\section*{How a metal gate limits the spin lifetime $T_1$}

\subsection*{The question}

Thermal currents in a metal gate produce a fluctuating magnetic field outside the metal. The part of this field that is transverse to the static field and oscillates at the Larmor frequency flips a nearby spin, and so sets a limit on its longitudinal relaxation time $T_1$.

Take as the reference case the electron spin of a phosphorus donor in silicon, at a distance $d=100$ nm below a thick palladium gate at $T=4$ K, in a static field $B_0=0.1$ T normal to the gate. Change one condition at a time. In which direction, and by what factor, does the rate $1/T_1$ move when
\begin{enumerate}
\item the donor is placed at 200 nm from the gate,
\item the conductivity of the gate is doubled,
\item the gate is cooled to 1 K, and then to 0.02 K,
\item the static field is turned into the plane of the gate,
\item the static field is raised to 1 T,
\item the gate is thinned to 100 nm?
\end{enumerate}
We first derive the rate, then predict each effect by reasoning and check the prediction by calculation.

\subsection*{Model and conventions}

SI units are used. The donor electron is represented by a pointlike spin $1/2$ with an assumed isotropic $g=2$ and no hyperfine coupling. Its gyromagnetic ratio is $\gamma=g\mu_B/\hbar$, its Larmor angular frequency is $\omega=\gamma B_0$, and its Zeeman energy is $E_Z=\hbar\omega$.

The gate is represented by a nonmagnetic model metal with an assumed conductivity $\sigma=10^{7}$ S/m. All numerical results belong to this model and are not properties of palladium. The metal is laterally infinite and fills $-L<z<0$. The $z$ axis points from the gate towards the spin, which sits at $z=d$. A thick gate means $L\to\infty$. The remaining premises are these.
\begin{itemize}
\item The metal is in equilibrium at $T$ and obeys the local Ohm law. Its conductivity is a real scalar, independent of frequency, field and temperature. We take the local law to require a mean free path $\ell$ short compared with $d$, $L$ and the skin depth, and a collision time $\tau$ with $\omega\tau\ll1$.
\item The silicon and the gate dielectric are nonmagnetic, lossless insulators. The fields are quasistatic, which means that the displacement current is dropped.
\item The spin couples weakly to the noise, so that Fermi's golden rule applies.
\end{itemize}
Golden-rule rates from independent noise sources add. The $T_1$ found here is therefore an upper bound for any model that contains further independent sources.

Complex amplitudes carry the factor $e^{-i\omega t}$. The skin depth $\delta$ and two dimensionless ratios are defined by
\begin{equation}
\delta=\sqrt{\frac{2}{\mu_0\sigma\omega}},\qquad \eta=\frac{d}{\delta},\qquad x=\frac{E_Z}{2k_BT}.
\label{eq:defs}
\end{equation}

\subsection*{From field noise to a relaxation rate}

Let $\mathbf n$ be the direction of the static field, $\mathbf b(t)$ the noise field at the spin, and $\mathbf s$ the spin operator in units of $\hbar$. The Hamiltonian is $H=\hbar\gamma\,\mathbf s\cdot(B_0\mathbf n+\mathbf b)$. We describe the noise by its two-sided, symmetrised spectral density,
\begin{equation}
S_{ii}(\omega)=\int_{-\infty}^{\infty}dt\,e^{i\omega t}\,\tfrac12\langle b_i(t)b_i(0)+b_i(0)b_i(t)\rangle .
\end{equation}
To find it, replace the spin by a small test dipole $\mathbf m$ oscillating at $\omega$. The dipole drives eddy currents in the gate, and these return a field $B_i=\sum_jG_{ij}m_j$ at the dipole. For a linear system in equilibrium the fluctuation--dissipation theorem gives
\begin{equation}
S_{ii}(\omega)=\hbar\coth x\;\mathrm{Im}\,G_{ii}(\omega).
\label{eq:fdt}
\end{equation}
The tensor $G$ is found below to be diagonal, so different Cartesian components of the noise are uncorrelated.

The population difference of the two spin levels relaxes at the sum of the downward and upward transition rates. In the golden rule, component $i$ contributes to each rate $\gamma^2|\langle\uparrow|s_i|\downarrow\rangle|^2$ times the unsymmetrised spectrum, taken at $+\omega$ for one rate and at $-\omega$ for the other. These two spectra add up to $2S_{ii}$. For spin states quantised along $\mathbf n$ the squared matrix element is $(1-n_i^2)/4$, so
\begin{equation}
\frac1{T_1}=\frac{\gamma^2}{2}\sum_i(1-n_i^2)\,S_{ii}(\omega).
\label{eq:golden}
\end{equation}
The factor $1-n_i^2$ removes the noise that is parallel to the static field.

\subsection*{The response of the gate}

Decompose the field into lateral waves $e^{i\mathbf q\cdot\boldsymbol\rho}$, where $\boldsymbol\rho=(x_1,x_2)$ is the position in the plane and $q=|\mathbf q|$. In the insulator the field is the gradient of a potential that obeys Laplace's equation, so each wave varies as $e^{\pm qz}$: it is evanescent. Between the dipole and the gate, the normal field of the dipole is
\begin{equation}
B_z^{\rm dip}=\frac{\mu_0}{8\pi^2}\int d^2q\,(i\mathbf q\cdot\mathbf m+qm_z)\,e^{i\mathbf q\cdot\boldsymbol\rho}\,e^{q(z-d)}.
\label{eq:dip}
\end{equation}
In the metal, the laws of Faraday, Amp\`ere and Ohm combine to $\nabla^2\mathbf B=-i\omega\mu_0\sigma\mathbf B$. There each wave varies as $e^{\pm\kappa z}$, with
\begin{equation}
\kappa^2=q^2-\frac{2i}{\delta^2},\qquad \mathrm{Re}\,\kappa>0.
\end{equation}
All components of $\mathbf B$ are continuous at the surface, and $\nabla\cdot\mathbf B=0$ then makes $\partial B_z/\partial z$ continuous too. For a thick gate, write $B_z\propto e^{qz}+re^{-qz}$ outside and $(1+r)e^{\kappa z}$ inside. Matching the slopes gives $q(1-r)=\kappa(1+r)$, whose solution we call $r_\infty$. For finite thickness, keep both exponentials in the metal and a decaying wave behind it, and match at both faces. The two reflection coefficients are
\begin{equation}
r_\infty=\frac{q-\kappa}{q+\kappa},\qquad
r=\frac{r_\infty\,(1-e^{-2\kappa L})}{1-r_\infty^2e^{-2\kappa L}}.
\label{eq:r}
\end{equation}

The returned normal field is Eq.~\eqref{eq:dip} with $e^{q(z-d)}$ replaced by $re^{-q(z+d)}$. Because the returned field is a gradient, the in-plane part of each wave is $-i\mathbf q/q$ times its normal part. Now set $\boldsymbol\rho=0$ and $z=d$, and integrate over the direction of $\mathbf q$. The off-diagonal terms vanish, and $q_1^2$ and $q_2^2$ each average to $q^2/2$. This leaves
\begin{equation}
G_{zz}=\frac{\mu_0}{4\pi}\int_0^\infty dq\,q^2\,r\,e^{-2qd},\qquad G_{11}=G_{22}=\tfrac12G_{zz}.
\label{eq:G}
\end{equation}
Each in-plane component thus carries half the noise power of the normal component, whatever the thickness and the skin depth.

\subsection*{The rate}

Define a dimensionless factor $F$ by
\begin{equation}
F=4\delta^2d\int_0^\infty dq\,q^2\,\mathrm{Im}\,r\;e^{-2qd},
\qquad\text{so that}\qquad
\mathrm{Im}\,G_{zz}=\frac{\mu_0^2\sigma\omega}{32\pi d}\,F.
\label{eq:F}
\end{equation}
Let $\theta$ be the angle between the static field and the normal. The sum in Eq.~\eqref{eq:golden} is then $(1+\cos^2\theta+2\sin^2\theta)S_{11}=(2+\sin^2\theta)S_{11}$. Inserting Eqs.~\eqref{eq:fdt}, \eqref{eq:G} and \eqref{eq:F}, and using $\hbar\omega=2k_BTx$, gives the full result
\begin{equation}
\frac1{T_1}=\Gamma_0\left(1+\tfrac12\sin^2\theta\right)\Theta\,F,\qquad
\Gamma_0=\frac{\gamma^2\mu_0^2k_BT\sigma}{32\pi d},\qquad \Theta=x\coth x.
\label{eq:full}
\end{equation}
The thermal factor $\Theta$ rises with $x$. It is $1+x^2/3+\dots$ for small $x$ and approaches $x$ for large $x$.

To see how $F$ behaves for a thick gate, write $\kappa=\kappa'-i\kappa''$, so that $\kappa'^2-\kappa''^2=q^2$ and $\kappa'\kappa''=1/\delta^2$. Then
\begin{equation}
\mathrm{Im}\,r_\infty=\frac{w}{2q^2\delta^2},\qquad
w=\frac{4q^3}{\kappa'\,|q+\kappa|^2},\qquad
F=2d\int_0^\infty dq\,w\,e^{-2qd}.
\label{eq:w}
\end{equation}
Since $\kappa'>q$, the weight $w$ lies between 0 and 1. It depends on $v=q\delta$ and tends to 1 for large $v$. At fixed $q$, a shorter skin depth raises both $\kappa'$ and $\kappa''$ and so lowers $w$. Hence $F$ tends to 1 as $\eta\to0$ and falls as $\eta$ grows: the metal screens part of its own noise.

To first order in $\eta$, Eq.~\eqref{eq:w} gives $1-F=2\eta\int_0^\infty(1-w)\,dv$. To evaluate this integral, put $(\kappa\delta)^2=v^2+p^2$. For real positive $p$ the substitution $v=p\sinh\phi$ gives $r_\infty=-e^{-2\phi}$ and $\int_0^\infty(v^2r_\infty+p^2/4)\,dv=4p^3/15$. Both sides are analytic for $\mathrm{Re}\,p>0$, so we may set $p=1-i$. The imaginary part yields $\int_0^\infty(1-w)\,dv=16/15$, and therefore
\begin{equation}
F\simeq1-\tfrac{32}{15}\,\eta\qquad(\eta\ll1).
\label{eq:lin}
\end{equation}

For a thick gate with $\ell\ll d\ll\delta$ and $k_BT\gg E_Z$, both $\Theta$ and $F$ tend to 1, and Eq.~\eqref{eq:full} reduces to the scaling rule
\begin{equation}
\frac1{T_1}=\frac{\gamma^2\mu_0^2k_BT\sigma}{32\pi d}\times
\begin{cases}1&\text{field normal to the gate,}\\ 3/2&\text{field in the plane.}\end{cases}
\label{eq:rule}
\end{equation}
For a gate of finite thickness, Eq.~\eqref{eq:r} to first order in $\sigma$ is $r=i(1-e^{-2qL})/(2q^2\delta^2)$. Equation~\eqref{eq:F} then multiplies the rule by
\begin{equation}
F=\frac{L}{d+L}.
\label{eq:slab}
\end{equation}

\subsection*{A picture to reason with}

By Eq.~\eqref{eq:fdt}, the gate is noisy to the extent that it absorbs power from a test dipole. Take the dipole along $z$ and leave out screening. At distance $\zeta$ from the dipole along the axis, and at radius $\rho$, Faraday's law gives a circulating electric field of amplitude $E=\omega\mu_0m\rho/[4\pi(\rho^2+\zeta^2)^{3/2}]$. The mean Joule loss in a layer of thickness $d\zeta$ is
\begin{equation}
dP=\frac{\sigma}{2}\,d\zeta\int_0^\infty E^2\,2\pi\rho\,d\rho
=\frac{\mu_0^2\sigma\omega^2m^2}{64\pi}\,\frac{d\zeta}{\zeta^2}.
\label{eq:layer}
\end{equation}
Integrating from $d$ to infinity and using $P=\tfrac12\omega m^2\,\mathrm{Im}\,G_{zz}$ reproduces Eq.~\eqref{eq:F} with $F=1$. The gate therefore acts as a stack of layers whose noise powers add with weight $1/\zeta^2$. The layers between $d$ and $2d$ supply half of the total, and all the metal beyond supplies the other half.

\subsection*{The reference case}

The Larmor frequency is $\omega/2\pi=2.80$ GHz. The Zeeman energy is 0.0116 meV, against $k_BT=0.345$ meV, so $x=0.0168$. The skin depth is 3.01 $\mu$m, so $\eta=0.0332$.

To check the local law, treat the model metal as a free-electron gas with an assumed density $n_e=60$ nm$^{-3}$. With $e_0$ the elementary charge and $m_e$ the electron mass, the Drude relations are
\begin{equation}
\tau=\frac{m_e\sigma}{n_ee_0^2},\qquad \ell=\frac{\hbar(3\pi^2n_e)^{1/3}}{m_e}\,\tau .
\end{equation}
They give $\ell=8.29$ nm. In the reference case and in all six changes, $\ell$ stays below a fifth of $d$, $L$ and $\delta$, and $\omega\tau$ stays below a hundredth.

The scaling rule gives $\Gamma_0=2.68$ s$^{-1}$, or $T_1=0.373$ s. The corrections are $\Theta=1.0001$ and, by numerical integration, $F=0.932$; the estimate \eqref{eq:lin} is 0.929. The full result is $T_1=0.400$ s.

In what follows, a \emph{factor} is the new rate divided by the reference rate, with both taken from the same formula. A factor above 1 means a shorter lifetime.

\subsection*{Change 1: a deeper donor}

\emph{Reasoning.} Doubling the distance removes from the sum the layers between $d$ and $2d$, which supplied half of the noise. The rate should halve. Screening acts in the same direction, because $\eta$ doubles. By Eq.~\eqref{eq:lin} it should remove about a further 7 percent.

\emph{Calculation.} At 200 nm, $F=0.871$. The full factor is 0.467, and $T_1$ rises to 0.856 s. The permittivity of the insulators appears nowhere in Eq.~\eqref{eq:full}, so it makes no difference whether the added distance is silicon or gate dielectric.

\subsection*{Change 2: a better conductor}

\emph{Reasoning.} The electric field that the test dipole induces in the gate is set by Faraday's law and, without screening, does not depend on $\sigma$. The loss $\sigma E^2/2$ then doubles when $\sigma$ doubles, and so does the noise. While $d\ll\delta$, lowering the resistivity of the gate shortens the spin lifetime. The skin depth shrinks by $\sqrt2$, which by Eq.~\eqref{eq:lin} should bring the factor about 3 percent below 2.

\emph{Calculation.} With an assumed $\sigma=2 \times 10^{7}$ S/m, $F=0.906$. The full factor is 1.94, and $T_1$ falls to 0.206 s.

\subsection*{Change 3: a colder gate}

\emph{Reasoning.} At fixed conductivity the response $G$ does not depend on temperature, so the rate follows $\coth x$. While $k_BT\gg E_Z$ this is proportional to $T$, and cooling to 1 K should give the factor 0.25. The proportionality ends near the temperature at which $x=1$, namely $E_Z/2k_B=0.0672$ K. Below it $\coth x$ levels off at 1: the upward transitions die out, while the spin can still give its energy to the gate. At 0.02 K the rule should therefore overestimate the gain in lifetime.

\emph{Calculation.} At 1 K, $\Theta=1.0015$ and the full factor is 0.250, so $T_1=1.60$ s. At 0.02 K, $x=3.36$ and the premise $k_BT\gg E_Z$ of the rule no longer holds. The full factor is 0.0168, more than three times the value 0.005 from the rule, and $T_1=23.7$ s. As $T\to0$ the factor tends to $\tanh x$, evaluated at the reference temperature, and $T_1$ tends to 23.8 s. Cooling below 0.02 K lengthens the lifetime by less than one percent.

The full rate of Eq.~\eqref{eq:full} is compared with the scaling rule of Eq.~\eqref{eq:rule} as a function of temperature, for the thick gate with $\sigma=10^{7}$ S/m at $d=100$ nm and a normal field of 0.1 T. At high temperature both are proportional to $T$, and the full rate lies below the rule only by the screening factor $F=0.932$. Below about 0.067 K, where $x=1$, the rule keeps falling while the full rate levels off at 0.0420 s$^{-1}$.

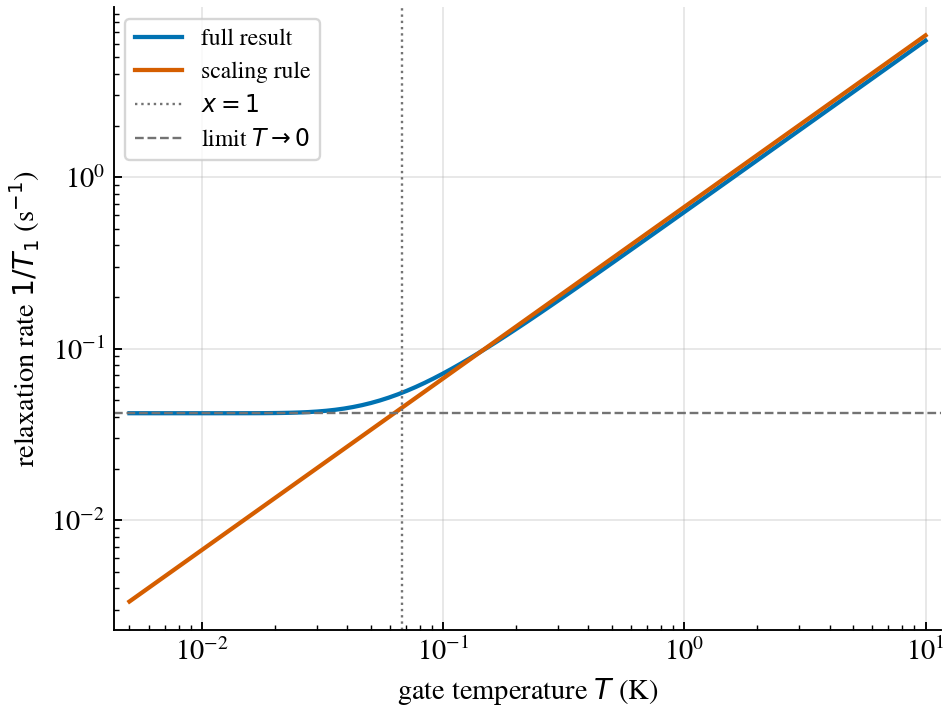

\subsection*{Change 4: an in-plane field}

\emph{Reasoning.} Count the noise power of one in-plane component as one unit; the normal component then has two. With the static field along the normal, the spin is flipped by the two in-plane components, which make two units. With the static field in the plane, it is flipped by one in-plane component and the normal one, which make three. The rate should rise by $3/2$.

\emph{Calculation.} Neither $\Theta$ nor $F$ depends on $\theta$, so Eq.~\eqref{eq:full} gives the same factor $3/2$, and $T_1=0.266$ s. Since $1+\tfrac12\sin^2\theta$ runs from 1 to $3/2$, the normal orientation gives the longest lifetime and the in-plane orientation the shortest.

\subsection*{Change 5: a stronger field}

\emph{Reasoning.} The loss in Eq.~\eqref{eq:layer} grows as $\omega^2$, so $\mathrm{Im}\,G$ grows as $\omega$. For small $x$, the factor $\hbar\coth x$ in Eq.~\eqref{eq:fdt} is $2k_BT/\omega$. The frequency cancels: the noise is white, and the rule predicts no change.

The sign of the remaining effect is decided by two corrections. The thermal factor raises the rate, in second order in $x\propto B_0$. Screening lowers it, in first order in $\eta\propto\sqrt{B_0}$. At 1 T we have $x=0.168$ and $\eta=0.105$. The term $x^2/3$ then adds about 0.9 percent, and Eq.~\eqref{eq:lin} removes about 15 percent. The rate should fall.

\emph{Calculation.} The correction factors are $\Theta=1.0094$ and $F=0.806$. The full factor is 0.872, and $T_1=0.458$ s. A tenfold increase of the field lengthens the lifetime by 15 percent.

\subsection*{Change 6: a thinner gate}

\emph{Reasoning.} A gate with $L=d$ keeps the layers between $d$ and $2d$ and loses all the others. The rate should halve, as Eq.~\eqref{eq:slab} states. In the thick reference gate, however, screening had already removed part of the noise. The full factor should therefore lie somewhat above $1/2$.

\emph{Calculation.} Integrating Eq.~\eqref{eq:F} with the finite-thickness coefficient of Eq.~\eqref{eq:r} gives $F=0.500$, which agrees with Eq.~\eqref{eq:slab} to better than one percent. Dividing by the reference value of $F$ gives the full factor 0.536, and $T_1=0.745$ s.

By Eq.~\eqref{eq:slab}, a tenfold reduction of the rate would need $L=d/9=11.1$ nm. This is less than twice the mean free path of the model metal, so such a gate lies outside the premise $\ell\ll L$.

\subsection*{The answers side by side}

The rule factors below come from Eqs.~\eqref{eq:rule} and \eqref{eq:slab}. The full factors and the lifetimes come from Eq.~\eqref{eq:full}.

\begin{center}
\begin{tabular}{lccc}
\hline
Change & Rule factor & Full factor & $T_1$ (s)\\
\hline
Reference & 1 & 1 & 0.400\\
Distance 200 nm & $1/2$ & 0.467 & 0.856\\
Conductivity doubled & 2 & 1.94 & 0.206\\
Temperature 1 K & $1/4$ & 0.250 & 1.60\\
Temperature 0.02 K & 0.005 & 0.0168 & 23.7\\
Field in the plane & $3/2$ & $3/2$ & 0.266\\
Field 1 T & 1 & 0.872 & 0.458\\
Thickness 100 nm & $1/2$ & 0.536 & 0.745\\
\hline
\end{tabular}
\end{center}

Apart from the case at 0.02 K, the full factor departs from the rule factor by no more than about 13 percent.

Within the rule, the factors for conductivity, temperature and field direction multiply each other and the geometric factor. Cooling to 1 K, thinning the gate to $L=d$ and turning the field into the plane give together $\tfrac14\cdot\tfrac12\cdot\tfrac32=\tfrac3{16}$. The full factor for this combination is 0.201, with $T_1=1.98$ s.

For $d\ll\delta$, Eqs.~\eqref{eq:rule} and \eqref{eq:slab} show that distance and thickness enter together, through $L/[d(d+L)]$. Its logarithmic derivatives give the sensitivities in this unscreened range,
\begin{equation}
\frac{\partial\ln(1/T_1)}{\partial\ln d}=-1-\frac{d}{d+L},\qquad
\frac{\partial\ln(1/T_1)}{\partial\ln L}=\frac{d}{d+L}.
\end{equation}
Under a gate with $L\gg d$, the unscreened rate falls as $1/d$ and its sensitivity to thickness tends to zero. Under a gate with $\ell\ll L\ll d$, it falls as $1/d^2$ and is proportional to the sheet conductance $\sigma L$. Between these limits, for a gate as thick as the original distance, doubling that distance multiplies the rate by $1/3$, compared with $1/2$ under the thick gate.